\textbf{Question.} Model the Li$_2$ A--X series as a $^1\Sigma_u^+$--$^1\Sigma_g^+$ electric-dipole system. The final vibrational level is a rigid rotor of assumed bond length $d=2.7$~\AA, with atomic masses taken as 7~amu. Weak light polarised along $z$ pumps isotropic molecules through an R line to the single level $J'\equiv J=10$; P, Q and R denote $J''=J+1$, $J$ and $J-1$. Fluorescence is viewed perpendicular to $z$. Collisions, static fields and nuclear-spin coupling are excluded.

Predict how the doublet splitting $\Delta$, the line-strength ratio $S_P/S_R$ and the polarisation degree $p=(I_\parallel-I_\perp)/(I_\parallel+I_\perp)$, referred to $z$, respond when:

(a) $J$ is doubled;

(b) the original level is pumped through a P line;

(c) both masses become 6~amu at fixed $d$;

(d) a $^1\Pi_u$ level of the original $J$ is pumped through a Q line;

(e) that $^1\Pi_u$ level emits to a model $^1\Sigma_g^-$ state of unchanged rotational constant.

\textbf{Working relations.} A $\Sigma^+$ level has parity $(-1)^J$, and dipole transitions reverse parity, so each band of the series is a P, R doublet. The term values $B''J''(J''+1)$ and the H\"onl--London factors give
\begin{equation}
\Delta=\tilde\nu_R-\tilde\nu_P=B''(4J+2),\qquad
B''=\frac{h}{8\pi^2c\mu d^2},\qquad
\frac{S_P}{S_R}=\frac{J+1}{J},
\end{equation}
where $\mu$ is half the atomic mass.

By the Wigner--Eckart theorem, absorption in branch $a$ populates sublevel $M$ in proportion to $f_a$. The $z$ dipole component carries the fraction $f_e$ of that sublevel's emission in branch $e$; $x$ and $y$ share the rest equally. For any branch $b$,
\begin{equation}
f_b=\langle J''M;10|JM\rangle^2=\tfrac13+k_bq,\qquad q=M^2-\tfrac13J(J+1),
\end{equation}
\begin{equation}
k_P=-\frac{1}{(J+1)(2J+3)},\qquad k_Q=\frac{1}{J(J+1)},\qquad k_R=-\frac{1}{J(2J-1)}.
\end{equation}
Averaging over $M$ gives $\langle q\rangle=0$ and $\langle q^2\rangle=J(J+1)(2J-1)(2J+3)/45$. Hence $I_\parallel\propto\langle f_af_e\rangle=(1+2r_{ae})/9$ and $I_\perp\propto\langle f_a(1-f_e)\rangle/2=(1-r_{ae})/9$, so that
\begin{equation}
p=\frac{3r_{ae}}{2+r_{ae}},\qquad r_{ae}=\tfrac92k_ak_e\langle q^2\rangle .
\end{equation}
Thus $p$ increases with $r_{ae}$ and shares its sign. In particular,
\begin{equation}
r_{RP}=r_{PR}=\frac1{10},\qquad
r_{RR}=\frac1{10}\left(1+\frac1J\right)\left(1+\frac4{2J-1}\right).
\end{equation}
As $J\to\infty$, $p\to1/7$ for P or R up and P or R down, $1/2$ for Q up and Q down, and $-1/3$ for Q up and P or R down.

\textbf{Reasoning.}

(a) The splitting, proportional to $2J+1$, nearly doubles, and the strength ratio falls towards 1. The R-line polarisation $p_R$ falls towards $1/7$, while $p_P$ stays at $1/7$.

(b) The levels are unchanged, so splitting and strengths persist. Since $|k_P|<|k_R|$, the alignment weakens: $p_R$ drops to $1/7$ and $p_P$ below it.

Two of the polarisation curves close in on $1/7$ from opposite sides as $J$ grows. Plotted against $J$ for the $\Sigma$--$\Sigma$ doublet, $p$ falls for R up and R down, rises for P up and P down, and is exactly $1/7$ when one step is P and the other R. Case (a) follows the upper two curves from $J=10$ to $J=20$, while case (b) exchanges them for the lower two at $J=10$.

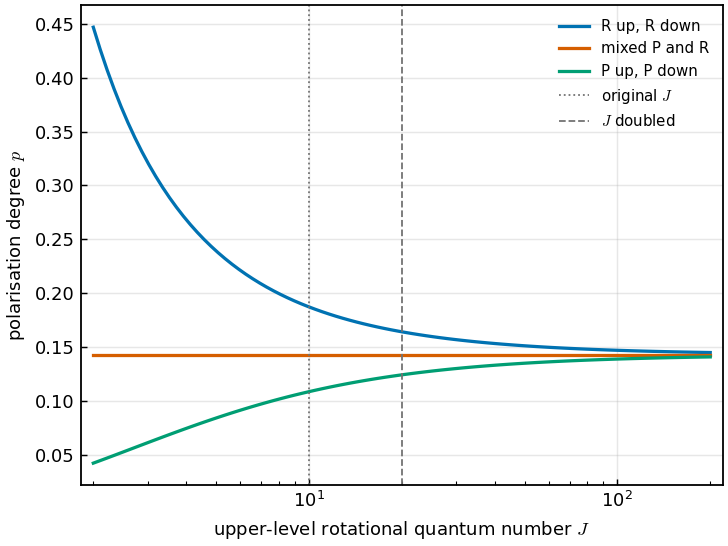

(c) The splitting grows as $1/\mu$. Strength ratio and polarisations contain no mass and persist.

(d) Q pumping reaches parity $-(-1)^J$, so emission to X requires $J''=J$. The doublet collapses to one Q line, whose polarisation is near $1/2$.

(e) A $\Sigma^-$ level has parity $-(-1)^{J''}$, so the doublet returns with its original splitting. The $\Pi$--$\Sigma$ H\"onl--London factors invert the strength ratio to $J/(J+1)$. Both polarisations turn negative, because $k_Q$ is opposite in sign to $k_P$ and $k_R$.

\textbf{Calculation.} The model has $B''=0.661$~cm$^{-1}$, or 0.771~cm$^{-1}$ in (c).

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\Delta$ (cm$^{-1}$) & $S_P/S_R$ & $p_P$ & $p_R$\\
\hline
Original & 27.7 & 1.10 & $0.143$ & $0.187$\\
(a) & 54.2 & 1.05 & $0.143$ & $0.164$\\
(b) & 27.7 & 1.10 & $0.109$ & $0.143$\\
(c) & 32.4 & 1.10 & $0.143$ & $0.187$\\
(e) & 27.7 & 0.909 & $-0.284$ & $-0.390$\\
\hline
\end{tabular}
\end{center}

The splitting rises by 95.2\% in (a) and by 16.7\% in (c). The single line in (d) has $p=0.497$.